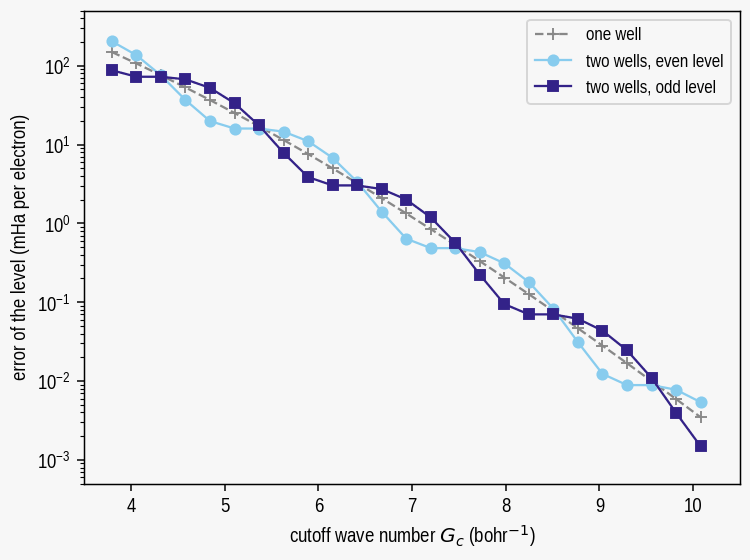

How far apart are the two wells? The light-blue ledges, where raising the cutoff barely lowers the error, contain the answer.

The model is one electron in a one-dimensional periodic cell, with either one narrow Gaussian well or two identical ones a distance $d$ apart. Errors are measured against the converged level. At high cutoff, each omitted plane wave of wave number $G$ contributes an error proportional to the squared source $|(V\psi)_G|^2$, where $V$ is the potential and $\psi$ the orbital. Two wells give two nearly identical sources, which interfere:

$$|(V\psi)_G|^2 \propto 1 \pm \cos(Gd),$$

with plus for the even level and minus for the odd. A light-blue ledge therefore marks waves for which the two sources cancel, $Gd = (2n+1)\pi$ with $n$ an integer. Adding those waves gains almost nothing.

**Spacing.** The midpoints of the first and last light-blue ledges lie at $G_c \approx 5.25$ and $9.4\ \text{bohr}^{-1}$, each readable to about $\pm 0.1$. Count the intervals $N$ from ledge to ledge between them. Each is one full period, $2\pi/d$, so

$$d = \frac{2\pi N}{9.4-5.25} \approx 3.0 \pm 0.1\ \text{bohr}.$$

**Phase.** This is good enough to identify the order of the last ledge: $9.4 \times 3.0/\pi \approx 9.0$, with an uncertainty of about 0.3. Only odd integers are allowed, so the order is 9. Its position alone now gives

$$d = \frac{9\pi}{9.4} \approx 3.01 \pm 0.03\ \text{bohr}.$$

The same reading error now counts against the whole distance from $G=0$, which makes the result about three times sharper.

The dark-blue curve provides a separate test. Its ledges need $Gd = 2n\pi$, so one should lie near $8\pi/3.01 \approx 8.35\ \text{bohr}^{-1}$; look there for two neighbouring squares at equal height.